# Line absorption with a Doppler-broadened lamp: limits and scaling

## Model and dimensional analysis

A weak lamp beam crosses a uniform plume of length $L$, with lower-level density $n$, absorbing on one isolated line (wavelength $\lambda$, oscillator strength $f$). Source and absorber profiles are Gaussians centred at frequency $\nu_0$, with $1/e$ half-widths $w_{s,a}=\sqrt{2k_BT_{s,a}/M}/\lambda$ for atomic mass $M$. The detector collects the whole lamp line; plume emission, spontaneous or stimulated, is omitted.

The frequency-integrated optical depth is $K=\pi r_e c f nL$, with $r_e$ the classical electron radius. The three frequencies $w_s$, $w_a$, $K$ give two dimensionless groups, the width ratio and the centre optical depth:

$$q=\frac{w_s}{w_a}=\sqrt{\frac{T_s}{T_a}},\qquad t=\frac{K}{\sqrt\pi\,w_a}.$$

With $x=(\nu-\nu_0)/w_a$, the absorbed fraction is

$$A=\frac1{q\sqrt\pi}\int_{-\infty}^{\infty}e^{-x^2/q^2}\left(1-e^{-te^{-x^2}}\right)dx.\tag1$$

Expanding in $t$ and integrating each Gaussian gives

$$A=\sum_{m=1}^\infty\frac{(-1)^{m+1}t^m}{m!\sqrt{1+mq^2}}.\tag2$$

We place each crossover where the first correction equals the leading term in magnitude.

## Four limits

**Thin plume, $t\to0$.** Two terms of (2) give

$$A\simeq\frac{t}{\sqrt{1+q^2}}\left(1-\frac t{t_\times}\right),\qquad t_\times=2\sqrt{\frac{1+2q^2}{1+q^2}}.\tag3$$

The crossover $t_\times$ lies between $2$ and $2\sqrt2$. At leading order, the inferred density scales as $n\propto A\sqrt{T_a+T_s}$.

**Narrow lamp, $q\to0$.** Inserting $(1+mq^2)^{-1/2}\simeq1-mq^2/2$ and summing gives

$$1-A\simeq e^{-t}\left(1+\tfrac12q^2t\right).$$

The Beer–Lambert law holds for the transmission while $q^2t\ll1$.

**Wide lamp, $q\to\infty$.** Expanding in $1/(mq^2)$ gives

$$A\simeq\frac{S_{1/2}}q-\frac{S_{3/2}}{2q^3},\qquad S_p=\sum_{m=1}^\infty\frac{(-1)^{m+1}t^m}{m!\,m^p}.$$

The crossover is $q^2=S_{3/2}/(2S_{1/2})$, which tends to $1/2$ for a thin plume.

**Thick plume, $t\to\infty$.** Put $y=te^{-x^2}$, $\Lambda=\ln t$ and $s=1/q^2$ in (1):

$$1-A=\frac{t^{-s}}{q\sqrt\pi}\int_0^t\frac{y^{s-1}e^{-y}}{\sqrt{\Lambda-\ln y}}\,dy.$$

Expanding in $\ln y/\Lambda$ at fixed $q$ gives

$$1-A\simeq\frac{\Gamma(s)\,t^{-s}}{q\sqrt{\pi\Lambda}}\left[1+\frac{\psi(s)}{2\Lambda}\right],\tag4$$

with $\psi=\Gamma'/\Gamma$. Transmission thus falls as a power of $t$ times a logarithmic factor. For large $q$, $\psi(s)\simeq-q^2$, so the crossover is $\Lambda\simeq q^2/2$.

## Thick plume and wide lamp together

Integrating (1) by parts gives

$$A=\int_0^t e^{-y}\,\mathrm{erf}\!\left(\frac{\sqrt{\Lambda-\ln y}}q\right)dy.$$

For $1\ll\Lambda\ll q^2$, expand the error function and the root, using $\int_0^\infty e^{-y}\ln y\,dy=-\gamma$ (Euler's constant):

$$A\simeq\frac2q\sqrt{\frac\Lambda\pi}\left[1+\frac\gamma{2\Lambda}-\frac{\Lambda}{3q^2}\right].$$

This $\sqrt{\ln t}$ growth gives way to (4) at $\ln t$ of order $q^2$.

## Silicon atoms in an etch plume

Take $M$ = 28 amu, $T_a$ = 500 K and $L$ = 10 cm. Assume a model line with $\lambda$ = 250 nm and $f$ = 0.2, and a lamp at $T_s$ = 1000 K. The results are this model's: $w_a$ = 2.18 GHz, $q$ = 1.41 and $t_\times$ = 2.58.

| $t$ | $n$ (cm⁻³) | $A$ from (1) | Limiting form |
|---|---|---|---|
| 0.1 | 7.28 × 10⁹ | 0.0556 | 0.0555, from (3) |
| 1 | 7.28 × 10¹⁰ | 0.405 | 0.354, from (3) |
| 10 | 7.28 × 10¹¹ | 0.881 | 0.915, from (4) |
| 100 | 7.28 × 10¹² | 0.971 | 0.974, from (4) |

For a reading $A$ = 0.3, inverting (2) gives $t$ = 0.662 and $n$ = 4.82 × 10¹⁰ cm⁻³. The linear term alone gives $t$ = 0.520, and the Beer–Lambert law gives $t$ = 0.357. Both underestimate, because $1-e^{-y}<y$ and $e^{-x^2}\le1$ in (1), respectively.

The wider the lamp line, the further the absorbed fraction falls below the Beer–Lambert curve and the more slowly it saturates. The plot shows $A$ from (1) against $t$ at fixed $T_a$ = 500 K for the model lamp, $q$ = 1.41, whose crossover $t_\times$ is marked, and for lamps with $q=1/2$ and $q=4$. The horizontal line is the reading $A$ = 0.3, which implies a larger $t$, and hence a larger density, as $q$ grows.

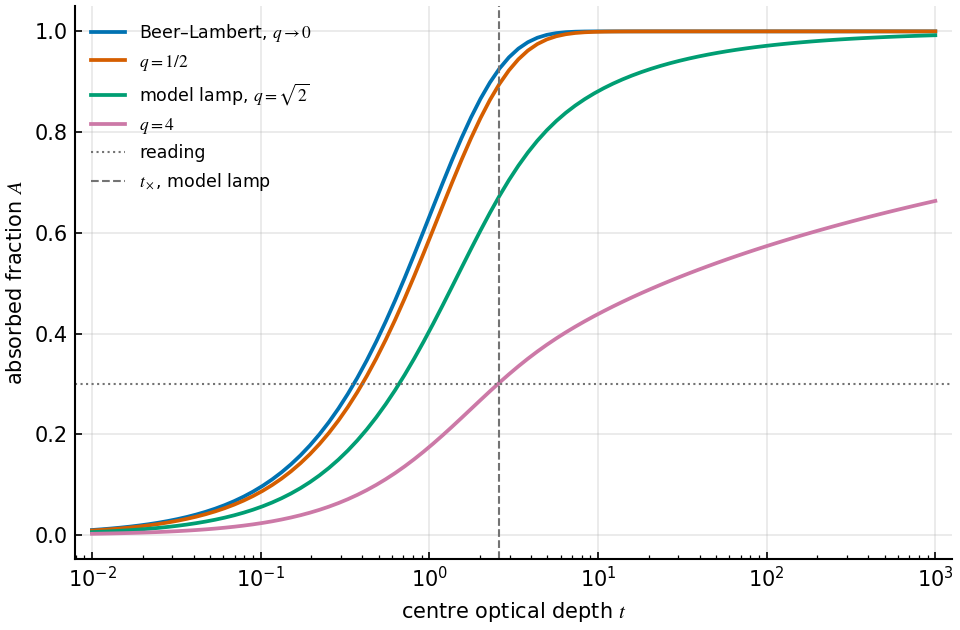

Doubling the assumed lamp temperature multiplies the inferred density by 1.39, against 1.29 from the thin-plume scaling.